# Office hours: how far order and displacement scattering can be separated

**Lecturer.** Take a binary fcc alloy A–B, with A in the role of Ni and B in that of Cr. Each element has a neutron scattering length that does not depend on the scattering vector. Atoms are frozen at $\mathbf R+\mathbf u$, and isotope, nuclear-spin and magnetic scattering are left out. With cubic parameter $a$ I write the scattering vector as $\mathbf K=(2\pi/a)(h_1,h_2,h_3)$ and the lattice vectors as $\mathbf R=(a/2)(l,m,n)$, with $l+m+n$ even. The diffuse intensity per atom is

$$I=\sum_{\mathbf R}e^{i\mathbf K\cdot\mathbf R}\left[\langle b_0b_R\,e^{i\mathbf K\cdot\boldsymbol\delta}\rangle-B\right],\qquad \boldsymbol\delta=\mathbf u_R-\mathbf u_0 .$$

Here $B$ is the limit of the average at infinite separation, which carries the Bragg peaks. I assume that the bracket decays fast enough to be summed.

**Student.** That is one measured function. You want to extract order and displacements from it. Why should that be possible?

**Lecturer.** Because they grow differently with $h$. Expand $e^{i\mathbf K\cdot\boldsymbol\delta}$ to second order:

$$I=I_{\rm SRO}+\sum_i h_iQ_i+\sum_i h_i^2R_i+\sum_{i<j}h_ih_jS_{ij}.$$

With cubic symmetry of the averages, $I_{\rm SRO}$ and $R_i$ are cosine series. $Q_i$ has a sine in $h_i$, and $S_{ij}$ has sines in $h_i$ and $h_j$. For instance,

$$Q_1=-2\pi\sum_{lmn}\frac{\langle b_0b_R\delta_1\rangle}{a}\sin(\pi lh_1)\cos(\pi mh_2)\cos(\pi nh_3).$$

Since $l,m,n$ are integers and the scattering lengths are constant, every coefficient repeats when any $h_i$ grows by 2. The prefactors $h_i$ do not repeat.

**Student.** So I compare equivalent points in different zones?

**Lecturer.** Yes. Write $I_{\pm}$ for the intensity with $h_1$ shifted by $\pm2$. Inserting the expansion gives

$$I_+-2I+I_-=8R_1,$$
$$I_+-I_-=4Q_1+8h_1R_1+4h_2S_{12}+4h_3S_{13}.$$

The mixed difference, with shifts of $+2$ in $h_1$ and $h_2$, is

$$I_{++}-I_{+0}-I_{0+}+I=4S_{12}.$$

Second differences give $R$ and $S$. The first difference then gives $Q$, and subtraction leaves $I_{\rm SRO}$.

## What the first-order term contains

**Student.** $Q_1$ mixes AA, AB and BB displacements. Don't you have three unknowns per shell?

**Lecturer.** Two for each displacement component at a given $\mathbf R$, because displacements are measured from the average lattice. Let $x_{ij}$ be the mean of $\delta_1/a$ for an $ij$ pair at a given $\mathbf R$. Let $\alpha$ be the Warren–Cowley parameter there, so that

$$P_{AA}=c_A^2+c_Ac_B\alpha,\quad P_{AB}=c_Ac_B(1-\alpha),\quad P_{BB}=c_B^2+c_Ac_B\alpha .$$

Since $\langle\boldsymbol\delta\rangle=0$,

$$P_{AA}x_{AA}+2P_{AB}x_{AB}+P_{BB}x_{BB}=0 .$$

Eliminating $x_{AB}$, with $\Delta b=b_A-b_B$, gives

$$\frac{\langle b_0b_R\delta_1\rangle}{a}=\Delta b\,(P_{AA}b_Ax_{AA}-P_{BB}b_Bx_{BB}).$$

**Student.** Could I put $\alpha=0$ in the constraint and use plain concentrations?

**Lecturer.** Test it at equal concentrations. There

$$x_{AB}=-\frac12\,\frac{1+\alpha}{1-\alpha}\,(x_{AA}+x_{BB}),\qquad \frac{1+\alpha}{1-\alpha}=1+2\alpha+\dots$$

The leading relative correction is $2\alpha$, and it reaches size one at $|\alpha|=1/2$. For an assumed $\alpha=$ −0.2, the factor is 0.667, and its linear form gives 0.600.

The ends are instructive too. For $\alpha\to-1$ with bounded $x_{AA}$ and $x_{BB}$, $x_{AB}$ goes to zero: all pairs in that shell are unlike, so their mean displacement is the average one. For $\alpha\to1$ with bounded $x_{AB}$, the constraint requires $x_{AA}+x_{BB}\to0$.

## Dimensional analysis

**Student.** Now the scaling. Everything here is a length, so one length should set the scale.

**Lecturer.** There are two separate scalings. Multiplying both scattering lengths by a factor multiplies $I$ by its square. Stretching $a$ and $u$ together while shrinking $K$ leaves all phases alone. From $I,b_A,b_B,K,a,u$ we therefore form four groups:

$$\frac{I}{\Delta b^2},\qquad r=\frac{\bar b}{\Delta b},\qquad Ka,\qquad \frac ua ,$$

where $\bar b$ is the mean scattering length. Concentration and $\alpha$ are pure numbers in addition.

**Student.** Then $Ku$ is the small parameter, and displacement scattering matters when $Ku$ is near one.

**Lecturer.** Unless $r$ is small, the orders scale as

$$I_{\rm SRO}\sim\Delta b^2,\qquad \text{first}\sim\Delta b\,\bar b\,Ku,\qquad \text{second}\sim\bar b^2(Ku)^2 .$$

Successive ratios are then $rKu$, not $Ku$. To fix the prefactors we need a model that can be summed.

## A chain that can be summed

**Lecturer.** Take a random equiatomic chain along [100], with site spacing $a/2$ and $\mathbf K$ along it, so the phase per step is $\pi h$. Let $s_p=+1/2$ for A and $-1/2$ for B, and set

$$b_p=\bar b+\Delta b\,s_p,\qquad u_p=\beta a\,(s_{p+1}-s_{p-1}),\qquad t=2\pi\beta h .$$

**Student.** What does positive $\beta$ mean physically?

**Lecturer.** For neighbours, $u_1-u_0=\beta a(s_2-s_1-s_0+s_{-1})$. Its mean is $-\beta a$ for AA, $+\beta a$ for BB and zero for AB. A is thus the smaller atom of the model, and the constraint is obeyed.

Write $g=\cos(t/2)$ and $S=\sin(t/2)$. Independent spins give $\langle e^{\pm its}\rangle=g$ and $\langle s\,e^{\pm its}\rangle=\pm iS/2$. With $f_p=b_pe^{iKu_p}$,

$$\langle f\rangle=\bar b g^2,\qquad \langle|f_0|^2\rangle=\bar b^2+\tfrac14\Delta b^2,$$
$$\langle f_0^*f_1\rangle=g^2\left(\bar bg-\tfrac i2\Delta b\,S\right)^2,\qquad \langle f_0^*f_2\rangle=\bar b^2g^2\cos t .$$

Pairs farther apart share no spin, so their covariance vanishes. Subtract $\bar b^2g^4$ from each correlation, add the phases, and divide by the Laue intensity $\Delta b^2/4$:

$$J=1+8rg^3S\sin\pi h-2g^2S^2\cos\pi h+4r^2S^2(1+g^2-2g^2\cos2\pi h).$$

**Student.** That doesn't look like a separation into orders.

**Lecturer.** Expand it in $t$ at fixed phase $\pi h$:

$$J=(1+\kappa\sin\pi h)^2-\tfrac12t^2\cos\pi h-\tfrac53rt^3\sin\pi h+O(t^4),\qquad \kappa=2rt .$$

The square contains the order term, the first-order term and the part of the second-order term that grows with $r^2$. The crossover is at $\kappa=1$. There, where $\sin\pi h=-1$, the square vanishes: displacement scattering cancels order scattering.

**Student.** You chose a random alloy. Wouldn't short-range order shift the crossover?

**Lecturer.** Keep the displacement rule and drop products of two spins in the amplitude. The Fourier transform of $u_p$ is $-2i\beta a\sin(\pi h)\,s_K$, so the amplitude is

$$s_K\,\Delta b\,(1+\kappa\sin\pi h).$$

Order enters through $\langle|s_K|^2\rangle$, which multiplies the whole square. Within this approximation the crossover stays where it was.

## Small and large regimes

**Student.** Give me numbers for Ni–Cr, then.

**Lecturer.** I give them for the model. The assumed scattering lengths are $b_A=$ 10⁻¹⁴ m and $b_B=$ 4 × 10⁻¹⁵ m, and the assumed displacement parameter is $\beta=$ 0.01. Then $r=$ 1.17. Two indices follow:

$$h_\kappa=\frac{\Delta b}{4\pi\beta\bar b},\qquad h_t=\frac1{2\pi\beta}.$$

The first, where $\kappa=1$, is 6.82. The second, where $t=1$, is 15.9. Their ratio is $h_t/h_\kappa=2r$.

**Student.** So between them displacements dominate, and the expansion still holds?

**Lecturer.** That window is wide when $2r\gg1$. Here $2r$ is 2.33. At $\kappa=1$ the cubic term has the amplitude $5/(24r^2)$ in Laue units, which is 0.153. A larger $r$ makes the crossover cleaner.

**Student.** Can an instrument reach it?

**Lecturer.** Elastic scattering at wavelength $\lambda$ has $K\le4\pi/\lambda$, so $h\le2a/\lambda$ on this line. For an assumed $a=$ 0.36 nm, reaching $h_\kappa$ requires $\lambda$ no longer than 0.106 nm. This limiting wavelength grows in proportion to $\beta a\bar b/\Delta b$.

**Student.** And far above $h_t$? Your second-order formula keeps growing.

**Lecturer.** The intensity does not. At fixed $t$, average $J$ over one period of the phase:

$$\overline J=1+4r^2(1-g^4).$$

For small $t$ this is $1+2r^2t^2$. It is bounded by $1+4r^2$, a value reached at $t=\pi$, where $\langle f\rangle=0$ and the Bragg strength has moved into diffuse scattering. In the model this occurs at $h=$ 50.0. There the quadratic formula gives −3.93, a negative intensity, whereas the summed chain gives 6.44.

**Student.** What if $r$ is small instead?

**Lecturer.** Let $\bar b\to0$, which needs scattering lengths of opposite sign. Then

$$J=1-\tfrac12\sin^2t\,\cos\pi h ,$$

with the leading correction $-\frac12t^2\cos\pi h$. The first-order term has gone. Its amplitude $4rt$ equals $t^2/2$ at $r=t/8$, which marks the crossover into this regime.

## What the separation does to noise and truncation

**Student.** Differences amplify noise. Isn't the separated order intensity worse than the raw data?

**Lecturer.** Calculate it. On the line $(h,0,0)$ three equivalent points suffice:

$$I_{\rm SRO}=\left(1-\frac{h^2}4\right)I(h)+\frac{h(h-2)}8I(h+2)+\frac{h(h+2)}8I(h-2).$$

The periodic coefficients are the same at all three points, so this is the value at zero of the quadratic in $h$ through the three readings. A negative index is no obstacle, since cubic symmetry gives $I(-h)=I(h)$. For independent errors of equal size $\sigma$,

$$\frac{\sigma_{\rm SRO}^2}{\sigma^2}=1-\frac38h^2+\frac3{32}h^4 .$$

For small $h$ the error ratio tends to one, and for large $h$ it grows as $\sqrt{3/32}\,h^2$. It passes one at $h=2$. Between 0 and 2 the separated value has a smaller error than a single reading.

**Student.** That is suspiciously good. Where is the price?

**Lecturer.** In part, in the neglected orders. A term $h^3T$ with periodic $T$ leaks into the result as $h(h^2-4)T$, and a term $h^4U$ leaks as $3h^2(h^2-4)U$. The cubic leak is $-4hT$ for small $h$ and $h^3T$ for large $h$. Both leaks vanish at $h=2$, where the formula simply picks the reading at the origin.

Try $h=1/2$, with the other readings at $5/2$ and, by symmetry, $3/2$:

| $h$ | $J$, summed chain | $J$, second order |
|---|---|---|
| 1/2 | 1.1519 | 1.1520 |
| 3/2 | 0.61005 | 0.60854 |
| 5/2 | 1.8590 | 1.8674 |

The true order intensity is 1 in these units. The three summed-chain values return 1.00097.

**Student.** Can you predict the difference?

**Lecturer.** With $k=2\pi\beta$, the cubic and quartic terms at this phase are $-\frac53rk^3h^3$ and $-\frac{13}{12}r^2k^4h^4$. Their leaks add to

$$J_{\rm SRO}-1=\frac{25}8rk^3+\frac{195}{64}r^2k^4+\dots$$

The cubic leak is 9.04 × 10⁻⁴ and the quartic one 6.46 × 10⁻⁵. The actual difference is 9.65 × 10⁻⁴. Equal errors of 0.00101 Laue units per reading would give a statistical error of the same size. With smaller errors, truncation sets the accuracy.

**Student.** Now shrink the contrast. Surely order scattering is lost once $\Delta b$ is small enough.

**Lecturer.** Yes, but the separation moves the limit. Hold $\bar b$ and $\beta$ fixed. In the raw reading at $h=1/2$, $\kappa=1$ when

$$\Delta b_{\rm raw}=k\bar b .$$

After separation, the quartic leak equals the order intensity when

$$\Delta b_{\rm sep}=\frac{\sqrt{195}}8\,k^2\bar b .$$

The first contrast is 4.40 × 10⁻¹⁶ m, the second 4.82 × 10⁻¹⁷ m. The model's own contrast, 6.00 × 10⁻¹⁵ m, lies above both.

**Student.** Why may you ignore the cubic leak in the second limit?

**Lecturer.** The quartic-to-cubic ratio is $39rk/40$. As $\Delta b$ falls, $r$ rises, and the quartic leak takes over near $\Delta b=39k\bar b/40$. At $\Delta b_{\rm sep}$ the cubic part still adds 0.112 Laue units. The summed chain then returns 2.11 where the true value is 1, so the order intensity is no longer determined.

As the contrast falls, the raw reading rises well above the true order intensity before the separated value does. Both curves come from the summed chain at $h=1/2$, in Laue units $\Delta b^2/4$, with $\bar b=$ 7.00 × 10⁻¹⁵ m and $\beta=$ 0.01 held fixed. Between the two marked contrasts, displacements dominate the raw reading, while the separated value stays closer to the order intensity.

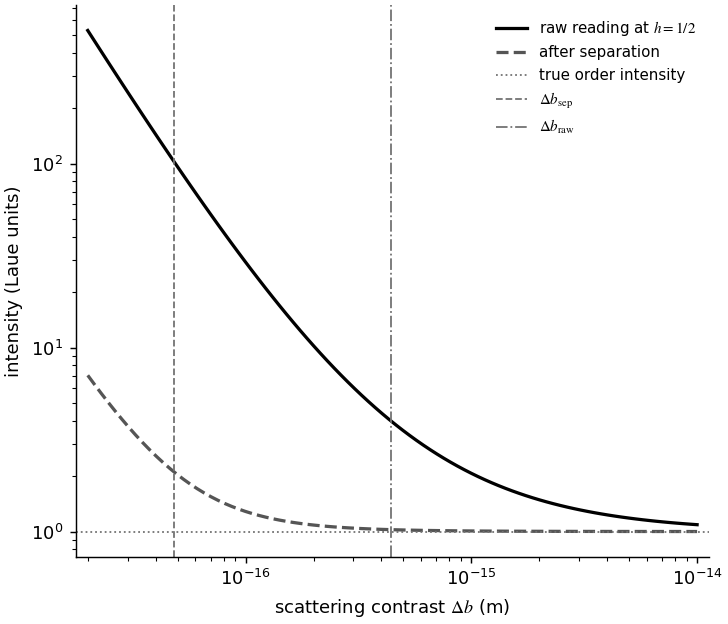

**Student.** Then I have three different limits, and I had been calling all of them "small displacements".

**Lecturer.** For the chain they are:

| Question | Crossover |
|---|---|
| Do displacements rival order in the raw data? | $2rt=1$ |
| Does the expansion parameter reach one? | $t=1$ |
| Does truncation rival order after separation, at $h=1/2$ and small contrast? | $\Delta b/\bar b=(\sqrt{195}/8)\,k^2$ |

The raw contrast limit is linear in the displacement parameter, and the separated one is quadratic. Halving $\beta$ halves the first and quarters the second.